# Limiting thickness of YF₃ on sputtered yttria, inferred from thickness readings

A fluoride layer that grows by diffusion and is removed from its outer face at a constant rate tends to a limiting thickness, while the oxide beneath it goes on being consumed. Two thickness readings and one depth reading determine the growth constant, the removal rate and the fluoride-to-oxide volume ratio of this model.

## Model

The results hold under the following premises.

1. A planar, dense layer of YF₃ of thickness $x(t)$ covers yttria in an NF₃ plasma. The exposure starts at $t=0$ with $x=0$.
2. The conversion $\mathrm{Y_2O_3+6\,F\to2\,YF_3+\tfrac32\,O_2}$ takes place at a sharp interface, and the oxygen escapes without hindering it.
3. The volumes per formula unit are $\Omega$ for the oxide and $\Omega_f$ for the fluoride. The volume ratio is $\Phi=2\Omega_f/\Omega$, and the change of volume is taken up along the surface normal.
4. Fluorine crosses the layer by quasi-steady diffusion with diffusivity $D$. Its number density is $c$ at the outer face and zero at the interface.
5. Ions arrive with flux $\Gamma$, and each removes on average $\eta$ formula units of YF₃ from the outer face. There is no other loss.
6. All these coefficients are positive and independent of time and thickness.

The recession $s(t)$ is the depth of the fluoride–oxide interface below the original oxide surface, counted positive into the solid.

## Results

### 1. Growth law and limit

With the growth constant $k=Dc\,\Omega_f/3$ and the removal rate $v=\eta\Gamma\Omega_f$, the thickness obeys

$$\frac{dx}{dt}=\frac{k}{x}-v. \tag{1}$$

It rises monotonically towards $x_L=k/v$ and reaches the value $x$ at the time

$$t=-\frac{x}{v}-\frac{k}{v^2}\ln\left(1-\frac{vx}{k}\right). \tag{2}$$

In terms of $u=x/x_L$, the time constant $\tau=k/v^2$ and $\theta=t/\tau$, this reads

$$\theta=g(u)\equiv-u-\ln(1-u),\qquad u=1+W_0\!\left(-e^{-1-\theta}\right), \tag{3}$$

where $W_0$ is the principal branch of the Lambert function. The recession is

$$s=\frac{x+vt}{\Phi}, \tag{4}$$

and its rate falls towards the steady value $r=v/\Phi$.

### 2. Inversion

Let $x_1$ and $x_2$ be the thicknesses at times $0<t_1<t_2$. Positive constants $k$ and $v$ that reproduce them exist if and only if

$$1<\frac{x_2}{x_1}<\sqrt{\frac{t_2}{t_1}}, \tag{5}$$

and they are then unique. With $\rho=x_1/x_2$, let $z$ be the root in $(0,1)$ of

$$\frac{g(z)}{g(\rho z)}=\frac{t_2}{t_1}. \tag{6}$$

If $s_2$ is the recession at $t_2$, the parameters are

$$x_L=\frac{x_2}{z},\quad \tau=\frac{t_2}{g(z)},\quad k=\frac{x_L^2}{\tau},\quad v=\frac{x_L}{\tau},\quad \Phi=\frac{x_2+vt_2}{s_2},\quad \eta=\frac{2r}{\Gamma\Omega}. \tag{7}$$

The quantities $D$ and $c$ enter through their product, so the readings do not separate them.

### 3. Propagation of errors

Let $e_1$, $e_2$ and $e_s$ be the relative errors of $x_1$, $x_2$ and $s_2$, and take the times as free of error. Define the local growth exponent

$$n(u)=\frac{d\ln x}{d\ln t}=\frac{(1-u)\,g(u)}{u^2}, \tag{8}$$

and put

$$n_i=n(x_i/x_L),\qquad \Delta=n_1-n_2,\qquad p=\frac{1-n_2}{\Delta},\qquad w=\frac{vt_2}{x_2+vt_2}.$$

To first order in the errors, each inferred quantity $Q$ changes by $\delta\ln Q=a_1e_1+a_2e_2+a_se_s$, with these coefficients:

| $Q$ | $a_1$ | $a_2$ | $a_s$ |
|---|---|---|---|
| $\tau$ | $-1/\Delta$ | $1/\Delta$ | $0$ |
| $x_L$ | $-n_2/\Delta$ | $n_1/\Delta$ | $0$ |
| $k$ | $(1-2n_2)/\Delta$ | $-(1-2n_1)/\Delta$ | $0$ |
| $v$ | $p$ | $1-p$ | $0$ |
| $\Phi$ | $wp$ | $1-wp$ | $-1$ |
| $r$ | $(1-w)p$ | $-(1-w)p$ | $1$ |

For independent errors of zero mean and equal standard deviation $\varepsilon$, the relative standard error of $Q$ is

$$\sigma_Q=\varepsilon\sqrt{a_1^2+a_2^2+a_s^2}. \tag{9}$$

If $\Omega$ is fixed and the ion flux has an independent relative standard error $\sigma_\Gamma$, then $\sigma_\eta^2=\sigma_r^2+\sigma_\Gamma^2$.

## Readings and inferred parameters

The following readings are made for the exercise and rounded as data are. They stand for cross-sections of three yttria coupons exposed to the same plasma. A masked strip on coupon 2 preserves the original surface as the reference for the recession.

| Coupon | Exposure (s) | Fluoride thickness (nm) | Recession (nm) |
|---|---|---|---|
| 1 | 600 | 8.8 | not read |
| 2 | 21600 | 21.9 | 83 |
| 3 | 3600 | 16.9 | not read |

Each length has an independent relative standard error $\varepsilon$ of 2 %. The ion flux, also made for the exercise, is 1.2 × 10¹⁵ cm⁻² s⁻¹ with a relative standard error of 10 %. The oxide volume $\Omega$ is an assumed parameter, 0.075 nm³, and affects $\eta$ alone among the inferred values. Coupons 1 and 2 supply the parameters, and coupon 3 is held back as a test.

The thickness ratio $x_2/x_1$ is 2.49, which lies between 1 and the bound $\sqrt{t_2/t_1}$ of 6. Condition (5) is therefore met. Equation (6) has the root $z$ = 0.9930, with $g(z)$ = 3.97. The quantities that govern the errors are $n_1$ = 0.416, $n_2$ = 0.0282, $\Delta$ = 0.388, $p$ = 2.51 and $w$ = 0.800. Equations (7) and (9) then give the parameters of the model:

| Quantity | Value | Relative standard error (%) |
|---|---|---|
| Limiting thickness $x_L$ | 22.1 nm | 2.2 |
| Time constant $\tau$ | 5450 s | 7.3 |
| Growth constant $k$ | 0.0893 nm²/s | 4.9 |
| Removal rate $v$ | 0.00405 nm/s | 5.9 |
| Volume ratio $\Phi$ | 1.32 | 4.9 |
| Steady recession rate $r$ | 0.00307 nm/s | 2.5 |
| Sputter yield $\eta$ | 0.0068 per ion | 10 |

Define the seasoning time as the time at which the layer reaches the fraction $f$ = 0.95 of its limit. By (3) it is $\tau g(f)$, here 1.1 × 10⁴ s, with the same relative error as $\tau$.

By the time $t_2$ the ions have removed a fluoride thickness $vt_2$ of 87.5 nm, more than remains on the coupon. Equation (4) gives $r=w\,s_2/t_2$, so the mean rate $s_2/t_2$ exceeds the steady rate by the factor $1/w$ = 1.25. The excess is the oxide that went into building the layer still present.

## Proofs

### Growth law

By premise 4 the fluorine profile is linear and the flux through the layer is $Dc/x$. Three fluorine atoms make one formula unit of volume $\Omega_f$, so fluoride forms at the thickness rate $Dc\,\Omega_f/(3x)=k/x$. The ions remove the volume $\eta\Gamma\Omega_f=v$ per unit area and time. The difference is (1).

In the scaled variables, (1) becomes $du/d\theta=(1-u)/u$. Separation of variables from $u=0$ gives

$$\theta=\int_0^u\frac{u'\,du'}{1-u'}=-u-\ln(1-u),$$

which is (2) once the units are restored. The function $g$ increases strictly from 0 to infinity on $0\le u<1$. Hence $u$ rises monotonically and tends to 1 as $t\to\infty$. Exponentiation gives $(u-1)e^{u-1}=-e^{-1-\theta}$, and since $u-1$ lies between $-1$ and 0, the principal branch of the Lambert function applies. This proves (3).

Each unit volume of oxide consumed yields the volume $\Phi$ of fluoride, so

$$\Phi\frac{ds}{dt}=\frac{k}{x}=\frac{dx}{dt}+v.$$

Integration from $s=x=0$ gives (4). The first equality also gives $ds/dt=r/u$, which decreases to $r$ as $u\to1$.

### Existence and uniqueness

The growth exponent is $n=(\theta/u)\,du/d\theta$, which is (8). Inserting $g(u)=\sum_{j\ge2}u^j/j$ and collecting powers gives

$$n(u)=\frac12-\sum_{j=1}^{\infty}\frac{u^j}{(j+1)(j+2)}. \tag{10}$$

Every term of the sum increases with $u$, and the sum telescopes to $1/2$ at $u=1$. Thus $n$ falls strictly from $1/2$ to 0, and $0<n_2<n_1<1/2$. In particular $\Delta>0$.

Because the thickness increases, a solution requires $\rho<1$. Put $z=x_2/x_L$, so that $x_1/x_L=\rho z$. The two readings demand $t_2=\tau g(z)$ and $t_1=\tau g(\rho z)$, and their quotient is (6). Call its left side $G(z)$. Since $d\ln g/d\ln u=1/n$,

$$\frac{d\ln G}{d\ln z}=\frac{1}{n(z)}-\frac{1}{n(\rho z)}>0.$$

As $z\to0$, the leading term $g\simeq u^2/2$ gives $G\to1/\rho^2$. As $z\to1$, the numerator diverges while the denominator stays finite. So $G$ takes each value above $1/\rho^2$ once and takes no other value. A root exists, and is unique, if and only if $t_2/t_1>1/\rho^2$, which together with $\rho<1$ is (5).

The first four formulas of (7) follow from the definitions of $z$, $x_L$ and $\tau$. The fifth is (4) at $t_2$. The last follows from $v=\eta\Gamma\Omega_f$ with $\Omega_f=\Phi\Omega/2$.

### Error coefficients

Write the readings as $x_i=x_L\,u(t_i/\tau)$ and take the logarithmic variation at fixed $t_i$:

$$e_i=\delta\ln x_L-n_i\,\delta\ln\tau,\qquad i=1,2. \tag{11}$$

The solution of this pair is

$$\delta\ln\tau=\frac{e_2-e_1}{\Delta},\qquad \delta\ln x_L=\frac{n_1e_2-n_2e_1}{\Delta}.$$

From (7), $\delta\ln k=2\,\delta\ln x_L-\delta\ln\tau$ and $\delta\ln v=\delta\ln x_L-\delta\ln\tau$. Therefore

$$\delta\ln k=\frac{(1-2n_2)e_1-(1-2n_1)e_2}{\Delta},\qquad \delta\ln v=\frac{(1-n_2)e_1-(1-n_1)e_2}{\Delta}=p\,e_1+(1-p)\,e_2.$$

The variation of $\Phi=(x_2+vt_2)/s_2$ is

$$\delta\ln\Phi=(1-w)\,e_2+w\,\delta\ln v-e_s=wp\,e_1+(1-wp)\,e_2-e_s.$$

Subtracting this from $\delta\ln v$ gives

$$\delta\ln r=(1-w)\,p\,(e_1-e_2)+e_s.$$

These are the six rows of the table. Variances of independent terms add, which gives (9), and $\delta\ln\eta=\delta\ln r-\delta\ln\Gamma$ gives $\sigma_\eta$.

## Consequences

### Correlated errors

Two inferred quantities with coefficients $a$ and $a'$ have the relative covariance $\varepsilon^2(a_1a_1'+a_2a_2'+a_sa_s')$. For $k$ and $v$ both nonzero products are positive, and the correlation coefficient for the given readings is $C$ = 0.93. The error of their quotient $x_L$ obeys

$$\sigma_{x_L}^2=\sigma_k^2+\sigma_v^2-2C\sigma_k\sigma_v,$$

and here it is smaller than either $\sigma_k$ or $\sigma_v$. Likewise $r$ is better determined than either $v$ or $\Phi$, because the thickness errors reach it through the factor $1-w$, here 0.20.

### Test with the third coupon

Equation (3) with the inferred parameters predicts a thickness $\hat x_3$ of 16.7 nm at the exposure $t_3$ of coupon 3. The growth exponent there is $n_3$ = 0.278. Applying (11) at $t_3$ and inserting the solution for $\delta\ln x_L$ and $\delta\ln\tau$ gives

$$\delta\ln\hat x_3=\frac{(n_3-n_2)\,e_1+(n_1-n_3)\,e_2}{\Delta}.$$

The two weights are positive and sum to one, so the prediction has a smaller relative error than a single reading: 1.5 %. The reading $x_3$ adds its own independent error, and the residual $\ln(x_3/\hat x_3)$ has a standard error of 2.5 %. The residual itself is 1.1 %. The third coupon thus agrees with the model within one standard error.

The plot below shows the thickness (3) and the recession (4) against exposure time for the inferred $k$, $v$ and $\Phi$; the curves pass through $x_1$, $x_2$ and $s_2$ by construction, so only $x_3$ tests them. The thickness starts along the parabolic law $\sqrt{2kt}$, which follows from $g\simeq u^2/2$, and levels off at $x_L$ = 22.1 nm beyond $\tau$ = 5450 s. The recession goes on increasing after the layer has stopped growing.

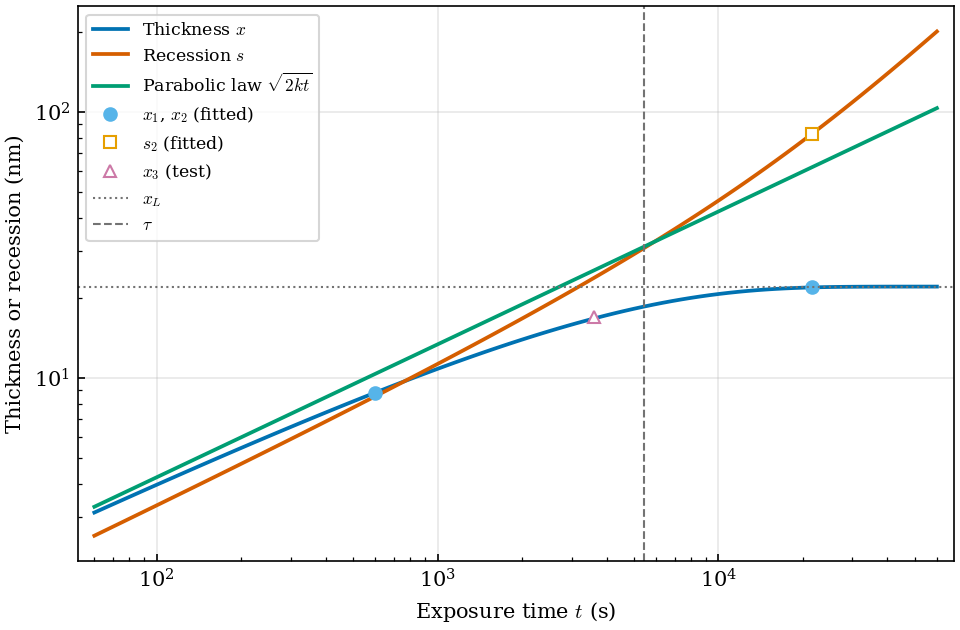

### Choice of exposure times

The inequalities $0<n_2<n_1<1/2$ imply $n_1/\Delta>1$, $(1-2n_2)/\Delta>2$ and $p>2$. By (9), any pair of readings therefore has

$$\sigma_{x_L}>\varepsilon,\qquad \sigma_k>2\varepsilon,\qquad \sigma_v>\sqrt5\,\varepsilon.$$

The three bounds are approached together as $n_1\to1/2$ and $n_2\to0$, that is, for $t_1\ll\tau\ll t_2$.

If both times shrink at a fixed ratio, (10) gives $n\simeq1/2-u/6$ and $\Delta\simeq(u_2-u_1)/6$, with $u_i=x_i/x_L$. The coefficients of $k$ tend to $2u_2/(u_2-u_1)$ and $-2u_1/(u_2-u_1)$, which stay finite because $u_1/u_2\to\sqrt{t_1/t_2}$. Those of $v$ and $x_L$ diverge as $1/\Delta$.

If both times grow at a fixed ratio, (3) and (8) give $n\simeq\theta e^{-1-\theta}$, so that $\Delta\to0$ and $n_2/n_1\to0$. Then $\sigma_{x_L}\to\varepsilon$, while the coefficients of $k$ and $v$ diverge. Two late readings fix the quotient $k/v$ but lose the separate constants.

With the inferred $\tau$, the first-order amplification factors for three choices of times are:

| Pair | $t_1$ (s) | $t_2$ (s) | $\sigma_{x_L}/\varepsilon$ | $\sigma_k/\varepsilon$ | $\sigma_v/\varepsilon$ |
|---|---|---|---|---|---|
| Both early | 120 | 600 | 13.0 | 3.82 | 16.5 |
| Coupons 1 and 2 | 600 | 21600 | 1.08 | 2.47 | 2.93 |
| Both late | 10800 | 21600 | 1.35 | 13.5 | 14.6 |

The pair that lies on both sides of $\tau$ has the smallest factor in each column.

### A common calibration error

Suppose that every length reading is multiplied by the same factor $\lambda$. The ratio $\rho$ and the root $z$ are unchanged. By (7), $\tau$ and $\Phi$ are unchanged too, while $x_L$, $v$, $r$ and $\eta$ are multiplied by $\lambda$ and $k$ by $\lambda^2$. The row sums of the coefficient table equal these exponents. The prediction $\hat x_3$ and the reading $x_3$ are both multiplied by $\lambda$, so the residual of the third coupon does not reveal an error of the length scale.